\section*{Alloy nucleation on a mask from Si and Ge adatoms}

We call SiGe growth selective as long as the density of stable nuclei on the dielectric mask stays below a tolerated value. The quantity to calculate is then the nucleation rate $J$, the number of stable clusters formed per unit mask area and time. Subscripts $S$ and $G$ denote Si and Ge, and $A$ and $B$ stand for either species. The critical size $i$ is defined so that $i+1$ atoms form the smallest cluster that does not decay. Under the premises stated below, the rate summed over all cluster compositions is
\begin{equation}
J_i=\sigma_i M_i N_0\,(D_S n_S+D_G n_G)\left(\frac{b_S n_S+b_G n_G}{N_0}\right)^{i}.
\label{eq:general}
\end{equation}
Here $n_A$ is the number of isolated adatoms per unit area, $D_A$ their diffusion coefficient, $b_A$ a binding factor per atom and $N_0$ the density of adsorption sites. The capture number $\sigma_i$ is dimensionless, and $M_i$ counts the placements of a critical cluster per site.

A single adatom has no bond, so $i=2$ is the smallest size that contains binding factors. We solve this two-site model in closed form, derive Eq.~\eqref{eq:general} for any $i$, and compare the two with numbers for a Ge-rich film.

\subsection*{Premises of the two-site model}

\begin{enumerate}
\item The mask is a square lattice at temperature $T$, with at most one atom per site. The coverages $\theta_A=n_A/N_0$ and the cluster coverages are so small that the probability of finding a given site empty is set to 1.
\item The adatom densities are uniform and constant in time. Encounters follow mean-field rate equations.
\item A dimer is a pair of atoms on nearest-neighbour sites. It neither moves nor desorbs. It ends either by splitting, at a rate independent of the adatom densities, or by capturing a third adatom. Trimers and larger clusters are stable.
\item Binding is additive. The free energy needed to split a dimer $AB$ into two isolated adatoms is $E_{AB}=\varepsilon_A+\varepsilon_B$, counted positive for a bound pair, and the binding factor is $b_A=\exp(\varepsilon_A/k_BT)$. The weight of a dimer thus factorizes into one factor per site.
\item Adatoms of species $A$ join a given target at the rate $\sigma D_A n_A$. The capture number is $\sigma_1$ when the target is an adatom and $\sigma_2$ when it is a dimer, whatever the species involved.
\end{enumerate}

\subsection*{Equilibrium on two sites}

Two neighbouring sites have nine states: one empty, four with one atom and four with two atoms. Let $z_A$ be the grand-canonical weight of an isolated adatom relative to an empty site. The sum over the nine states is
\begin{equation}
\begin{aligned}
Z&=1+2(z_S+z_G)+\sum_{A,B}z_Az_B\,e^{E_{AB}/k_BT}\\
&=1+2(z_S+z_G)+(b_Sz_S+b_Gz_G)^2 .
\end{aligned}
\end{equation}
The double sum becomes a square because additivity splits each Boltzmann factor into one factor per site. In the dilute limit of premise 1, $Z\to1$ and $z_A\to\theta_A$. With
\begin{equation}
u_A=b_A\theta_A,\qquad u=u_S+u_G ,
\end{equation}
the probability of finding $A$ on the first site and $B$ on the second is $u_Au_B$.

A square lattice has two nearest-neighbour pairs per site, so $M_2=2$. The equilibrium densities of the three kinds of dimer, labelled $c=SS,\,SG,\,GG$, are
\begin{equation}
N^{\rm eq}_{SS}=2N_0u_S^2,\qquad N^{\rm eq}_{SG}=4N_0u_Su_G,\qquad N^{\rm eq}_{GG}=2N_0u_G^2 .
\label{eq:neq}
\end{equation}
The mixed dimer carries an extra factor 2 for its two arrangements. The three densities add up to $2N_0u^2$, and their shares $w_c$ of that total are
\begin{equation}
w_{SS}=(1-p)^2,\qquad w_{SG}=2p(1-p),\qquad w_{GG}=p^2,
\end{equation}
where
\begin{equation}
p=\frac{b_Gn_G}{b_Sn_S+b_Gn_G}.
\label{eq:p}
\end{equation}
Each site of an equilibrium dimer therefore holds Ge with probability $p$, independently of the other site.

\subsection*{Kinetics in closed form}

By premise 5 the dimers form, per unit area and time, at the rates
\begin{equation}
K_{SS}=\sigma_1D_Sn_S^2,\quad K_{SG}=\sigma_1(D_S+D_G)n_Sn_G,\quad K_{GG}=\sigma_1D_Gn_G^2 .
\label{eq:K}
\end{equation}
The mixed rate has two terms because Si can reach Ge and Ge can reach Si. The splitting rate $\gamma_c$ of one dimer follows from detailed balance, $K_c=\gamma_cN_c^{\rm eq}$, with Eq.~\eqref{eq:neq}:
\begin{equation}
\gamma_{SS}=\frac{\sigma_1D_SN_0}{2b_S^2},\quad
\gamma_{SG}=\frac{\sigma_1(D_S+D_G)N_0}{4b_Sb_G},\quad
\gamma_{GG}=\frac{\sigma_1D_GN_0}{2b_G^2}.
\label{eq:gamma}
\end{equation}
The adatom densities have cancelled, as premise 3 requires, and the same rates apply away from equilibrium. A dimer of any kind turns into a stable trimer at the rate
\begin{equation}
\Gamma=\sigma_2(D_Sn_S+D_Gn_G).
\label{eq:Gamma}
\end{equation}
At fixed adatom densities the three dimer populations obey separate linear equations,
\begin{equation}
\frac{dN_c}{dt}=K_c-(\gamma_c+\Gamma)N_c .
\end{equation}
For a mask that holds no dimers at $t=0$ the solution is
\begin{equation}
N_c(t)=\frac{K_c}{\gamma_c+\Gamma}\left[1-e^{-(\gamma_c+\Gamma)t}\right].
\label{eq:Nt}
\end{equation}
From here on $N_c$ denotes the steady value $K_c/(\gamma_c+\Gamma)$. Every capture by a dimer makes one nucleus, so $J=\Gamma\sum_cN_c$. Inserting $K_c=2N_0u^2w_c\gamma_c$ gives the solution of the model,
\begin{equation}
J=\sum_c\frac{\Gamma K_c}{\gamma_c+\Gamma}=J_2\sum_c\frac{w_c}{1+\Gamma/\gamma_c},
\label{eq:J}
\end{equation}
with the prefactor
\begin{equation}
J_2=2N_0u^2\,\Gamma=\frac{2\sigma_2}{N_0}\,(D_Sn_S+D_Gn_G)\,(b_Sn_S+b_Gn_G)^2 .
\label{eq:J2}
\end{equation}
This prefactor is Eq.~\eqref{eq:general} for $i=2$ and $M_2=2$.

\subsection*{The two limits of the model}

Let $\delta$ be the largest of the three ratios $\Gamma/\gamma_c$. The shares $w_c$ are non-negative and add up to 1, so Eq.~\eqref{eq:J} implies
\begin{equation}
\frac{J_2}{1+\delta}\le J\le J_2 .
\label{eq:bound}
\end{equation}
Now multiply both adatom densities by a common factor $\lambda$. Then $K_c$ scales as $\lambda^2$, $\Gamma$ and $\delta$ scale as $\lambda$, and $\gamma_c$ stays fixed. Hence $J/J_2\to1$ as $\lambda\to0$: the product form is the leading term of the nucleation rate at low adatom density. In this limit a dimer splits many times for each capture, and its density keeps the equilibrium value.

In the opposite limit, $\gamma_c/\Gamma\to0$ for all three kinds, every dimer that forms goes on to become a nucleus. Equations~\eqref{eq:K} and \eqref{eq:J} then give
\begin{equation}
J\to\sum_cK_c=\sigma_1(D_Sn_S+D_Gn_G)(n_S+n_G)=J_1 .
\end{equation}
This is Eq.~\eqref{eq:general} for $i=1$, with $M_1=1$ and with binding factors equal to 1 for a cluster that has no bond.

Between the limits we define the kinetic order $m$ as the logarithmic derivative of $J$ with respect to $\lambda$. Differentiating Eq.~\eqref{eq:J} term by term yields
\begin{equation}
m=\frac{d\ln J}{d\ln\lambda}=3-\sum_cf_c\,\frac{\Gamma}{\gamma_c+\Gamma},\qquad f_c=\frac{N_c}{\sum_{c'}N_{c'}} .
\label{eq:m}
\end{equation}
The sum is an average of numbers between 0 and 1, so $m$ lies between 2 and 3. Equation~\eqref{eq:general} has the order $i+1$, and the two ends of this range correspond to $i=1$ and $i=2$.

\subsection*{Any critical size}

For general $i$ we keep the dilute lattice and the constant adatom densities and make four premises. The critical size is the same for every composition. Clusters of size $i$ are in equilibrium with the adatoms. Their capture number $\sigma_i$ depends neither on their composition nor on the arriving species. Finally, a cluster with $k$ Ge atoms has the binding free energy $(i-k)\varepsilon_S+k\varepsilon_G$ in each of its $M_i$ placements, wherever the Ge atoms sit. The energies $\varepsilon_A$, and with them the factors $b_A$, now refer to clusters of size $i$.

One arrangement with $k$ Ge atoms has the probability $u_S^{i-k}u_G^k$, and there are $\binom{i}{k}$ such arrangements over the cluster sites. The density of critical clusters of that composition and the total density are
\begin{equation}
N_{i,k}=M_iN_0\binom{i}{k}u_S^{\,i-k}u_G^{\,k},\qquad
\sum_{k=0}^{i}N_{i,k}=M_iN_0\,(u_S+u_G)^i ,
\label{eq:binom}
\end{equation}
where the second relation is the binomial theorem. Each of these clusters becomes stable at the rate $\sigma_i(D_Sn_S+D_Gn_G)$. This rate does not depend on $k$, so it multiplies the total density, and the product is Eq.~\eqref{eq:general}. For $i=2$ the three terms of Eq.~\eqref{eq:binom} are those of Eq.~\eqref{eq:neq}. The equilibrium that is a premise here is a result in the two-site model, where Eq.~\eqref{eq:bound} limits its error.

\subsection*{Composition of the nuclei}

By Eq.~\eqref{eq:binom} the number of Ge atoms in a critical cluster is binomially distributed with mean $ip$, where $p$ is given by Eq.~\eqref{eq:p}. The atom that completes the nucleus is Ge with the probability
\begin{equation}
q=\frac{D_Gn_G}{D_Sn_S+D_Gn_G},
\end{equation}
independently of the cluster that it joins. Binding thus weights the first $i$ atoms, and mobility weights the last. The mean Ge fraction of a newly formed nucleus is
\begin{equation}
y=\frac{ip+q}{i+1}.
\end{equation}
Differentiating the logarithm of Eq.~\eqref{eq:general} gives
\begin{equation}
\frac{\partial\ln J_i}{\partial\ln n_G}=ip+q=(i+1)y,\qquad
\frac{\partial\ln J_i}{\partial\ln n_S}=(i+1)(1-y).
\label{eq:orders}
\end{equation}
The order in each species equals the mean number of its atoms in a new nucleus.

For $i=2$, three kinds of dimer and two arriving species make six channels, which lead to four trimer compositions. The fractions $P_k$ of $J_2$ that produce a trimer with $k$ Ge atoms are
\begin{equation}
\begin{aligned}
P_0&=(1-q)(1-p)^2, & P_1&=q(1-p)^2+2(1-q)p(1-p),\\
P_3&=qp^2, & P_2&=(1-q)p^2+2qp(1-p).
\end{aligned}
\label{eq:P}
\end{equation}
The product $P_0J_2$ is the rate that Eq.~\eqref{eq:J2} gives for $n_G=0$, and $P_3J_2$ is the rate for $n_S=0$. Adding the two one-element rates therefore accounts for the fraction $P_0+P_3$ of the alloy rate.

\subsection*{Numbers for a Ge-rich film on a model oxide}

Take a film with Ge fraction $x=0.85$ growing at $500\,^\circ\mathrm{C}$, that is $T=773.15\,\mathrm{K}$. All mask parameters are assumed, so the results belong to this model oxide and are not properties of a real one. We assume $N_0=1 \times 10^{15}\,\mathrm{cm^{-2}}$, $\sigma_1=2$ and $\sigma_2=3$. The precursors deliver adatoms to the mask at an assumed total flux $F=1 \times 10^{13}\,\mathrm{cm^{-2}\,s^{-1}}$, which we assume to be divided in the ratio of the film. Adatoms leave by desorption or etching with a lifetime $\tau_A$. Balancing supply against this loss gives
\begin{equation}
n_S=(1-x)F\tau_S,\qquad n_G=xF\tau_G .
\label{eq:supply}
\end{equation}
The loss to clusters, left out of this balance, is bounded below. The first three rows of the table are assumed, and the others follow from them.

\begin{center}
\begin{tabular}{lll}
\hline
 & Si & Ge\\
\hline
$D_A$ ($\mathrm{cm^2/s}$), assumed & $1 \times 10^{-8}$ & $1 \times 10^{-7}$\\
$\tau_A$ (s), assumed & $1 \times 10^{-5}$ & $2 \times 10^{-6}$\\
$\varepsilon_A$ (eV), assumed & $0.3$ & $0.2$\\
$b_A$ & $90.3$ & $20.1$\\
$n_A$ ($\mathrm{cm^{-2}}$) & $1.50 \times 10^{7}$ & $1.70 \times 10^{7}$\\
$u_A$ & $1.35 \times 10^{-6}$ & $3.42 \times 10^{-7}$\\
\hline
\end{tabular}
\end{center}

The total adatom coverage is $3.20 \times 10^{-8}$ and $u=1.70 \times 10^{-6}$, in line with premise 1. Equation~\eqref{eq:Gamma} gives $\Gamma=5.55\,\mathrm{s^{-1}}$, and Eqs.~\eqref{eq:neq}, \eqref{eq:gamma} and \eqref{eq:Nt} give the dimer populations.

\begin{center}
\begin{tabular}{lllll}
\hline
Dimer & $w_c$ & $\gamma_c$ ($\mathrm{s^{-1}}$) & $N_c^{\rm eq}$ ($\mathrm{cm^{-2}}$) & $N_c$ ($\mathrm{cm^{-2}}$)\\
\hline
SiSi & $0.637$ & $1230$ & $3667$ & $3651$\\
SiGe & $0.322$ & $3.03 \times 10^{4}$ & $1853$ & $1853$\\
GeGe & $0.0407$ & $2.47 \times 10^{5}$ & $234.1$ & $234.1$\\
\hline
\end{tabular}
\end{center}

The full solution, Eq.~\eqref{eq:J}, and the product form, Eq.~\eqref{eq:J2}, are
\begin{equation}
J=3.184 \times 10^{4}\,\mathrm{cm^{-2}\,s^{-1}},\qquad
J_2=3.193 \times 10^{4}\,\mathrm{cm^{-2}\,s^{-1}} .
\end{equation}
The SiSi dimer splits most slowly and sets $\delta=0.00452$. The full rate lies $0.29$ percent below $J_2$, within the $0.45$ percent allowed by Eq.~\eqref{eq:bound}.

The Ge fraction is $0.85$ in the supply, $0.531$ among the adatoms, $p=0.202$ in the critical dimers and $q=0.919$ among the completing atoms. New nuclei have $y=0.441$, so they contain more Si than Ge although the film is Ge-rich. Equation~\eqref{eq:P} gives $P_0=0.0517$, $P_1=0.612$, $P_2=0.299$ and $P_3=0.0374$, which makes $\mathrm{Si_2Ge}$ the most frequent nucleus. The sum of the two one-element rates falls short of $J_2$ by a factor of $11.2$.

To follow the departure from the product form, we prescribe adatom densities $\lambda$ times those above and evaluate Eqs.~\eqref{eq:J} and \eqref{eq:m}.

\begin{center}
\begin{tabular}{llll}
\hline
$\lambda$ & $\delta$ & $J/J_2$ & $m$\\
\hline
1 & $0.00452$ & $0.997$ & $2.997$\\
$100$ & $0.452$ & $0.796$ & $2.821$\\
$1000$ & $4.52$ & $0.427$ & $2.678$\\
\hline
\end{tabular}
\end{center}

In the last row the lattice is still dilute, with $u=0.00170$. There a SiSi dimer is more likely to capture an atom than to split, while the other two kinds are more likely to split. The premise that the critical clusters are in equilibrium with the adatoms is then not met, and $m$ lies below the order 3 of the product form.

\subsection*{Consequences for selectivity}

Assume a tolerated density $N_*=1 \times 10^{7}\,\mathrm{cm^{-2}}$ of stable nuclei that do not merge. It is reached after $t_*=N_*/J=314\,\mathrm{s}$. The longest transient in Eq.~\eqref{eq:Nt} has the time constant $8.11 \times 10^{-4}\,\mathrm{s}$, which justifies using the steady rate over this interval.

Two losses were left out of Eq.~\eqref{eq:supply}. Trimer formation removes at most $3J$ atoms of either species per unit area and time, a fraction of at most $6.4 \times 10^{-8}$ of that species' supply. Stable nuclei with an assumed capture number $\sigma_x=10$ remove adatoms at a rate that, up to $t_*$, is at most $\sigma_xD_A\tau_AN_*$ times the loss through $\tau_A$. The larger of these two ratios, that for Ge, is $2.0 \times 10^{-5}$.

Halving both lifetimes divides $J_2$ by 8. Halving $\tau_S$ alone multiplies it by $(1+q)(1+p)^2/8=0.346$, and halving $\tau_G$ alone multiplies it by $(2-q)(2-p)^2/8=0.437$. For these parameters and $x=0.85$, shortening the Si lifetime is thus the more effective of the two changes, although Si is the minority of the supply.

The dependence on film composition at fixed $F$ and fixed mask parameters follows from Eqs.~\eqref{eq:orders} and \eqref{eq:supply}. For $0<x<1$,
\begin{equation}
\frac{d\ln J_i}{dx}=(i+1)\left(\frac{y}{x}-\frac{1-y}{1-x}\right)=(i+1)\,\frac{y-x}{x(1-x)} .
\end{equation}
Adding Ge lowers the nucleation rate when the new nuclei are poorer in Ge than the supply, and raises it when they are richer. At $x=0.85$ the slope for $i=2$ is $-9.63$. At the ends of the range, $J_2$ is $4.89 \times 10^{5}\,\mathrm{cm^{-2}\,s^{-1}}$ for $x=0$ and $1940\,\mathrm{cm^{-2}\,s^{-1}}$ for $x=1$.

The nucleation rate falls steadily from pure Si to pure Ge, by a factor of 250 in all, and the full solution $J$ cannot be told from the product form $J_2$ when both are plotted against $x$ at $500\,^\circ\mathrm{C}$ with $F$ and the mask parameters held fixed. The sum of the two one-element rates, $(P_0+P_3)J_2$, meets them only at the ends. It leaves out the mixed nuclei and falls furthest short on the Ge-rich side, where the example at $x=0.85$ is marked.

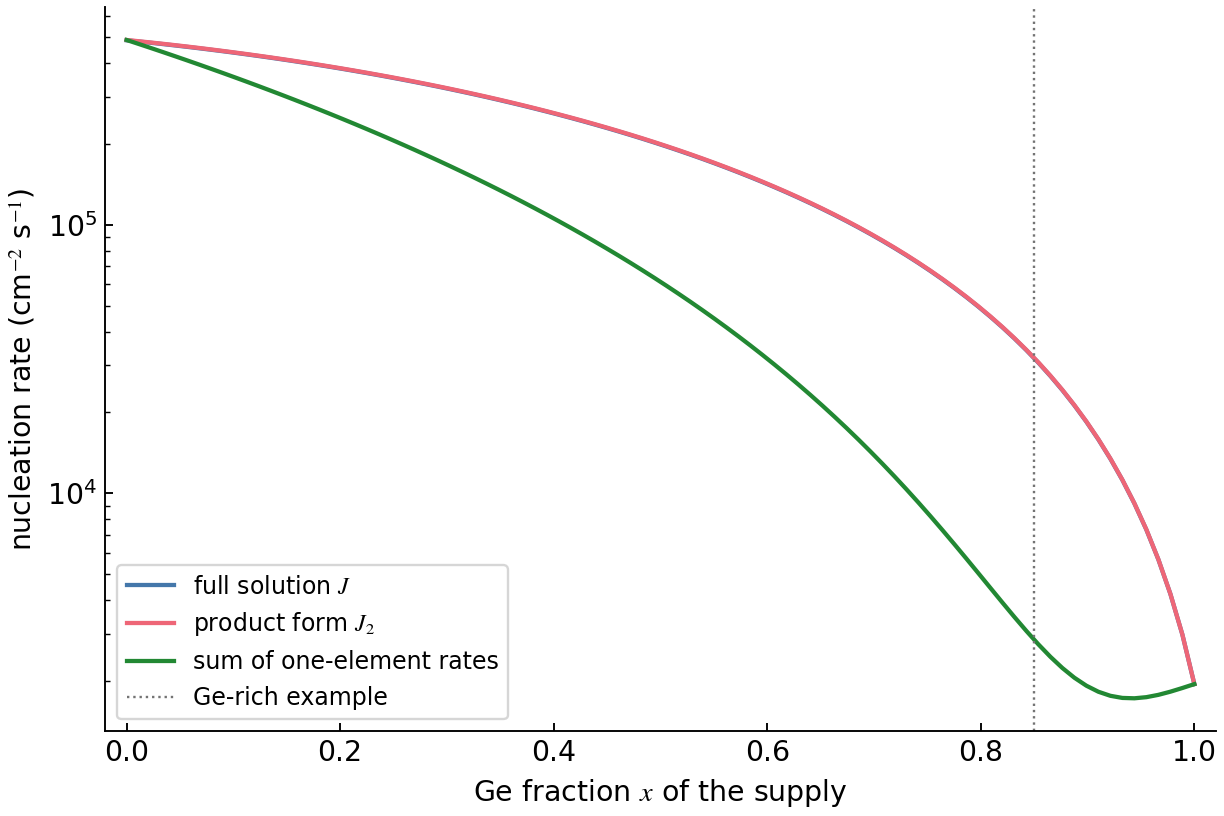

\subsection*{The role of additivity}

The two pure dimers fix $\varepsilon_S=E_{SS}/2$ and $\varepsilon_G=E_{GG}/2$, so premise 4 amounts to the single condition $E_{SG}=(E_{SS}+E_{GG})/2$. Replace it by $E_{SG}=\varepsilon_S+\varepsilon_G+\Delta$ and write $g=\exp(\Delta/k_BT)$. The mixed term of Eq.~\eqref{eq:neq} is multiplied by $g$, and the rate in the limit $\delta\to0$ becomes
\begin{equation}
J_2(\Delta)=2N_0\Gamma\,(u_S^2+2g\,u_Su_G+u_G^2)=J_2\left[1+2p(1-p)(g-1)\right].
\end{equation}
The factor $\Gamma$ survives, because it rests on premise 5. The quadratic form in $u_S$ and $u_G$ has the determinant $1-g^2$, which must vanish for the form to be the square of a linear one. Since $g$ is positive, this requires $\Delta=0$. With an assumed $|\Delta|=0.05\,\mathrm{eV}$, the rate of the example is multiplied by $1.36$ for a stronger mixed bond and by $0.830$ for a weaker one. With the other premises held and $\delta\to0$, additive binding is therefore both necessary and sufficient for the two-site rate to have the form of Eq.~\eqref{eq:general} at all ratios of the adatom densities.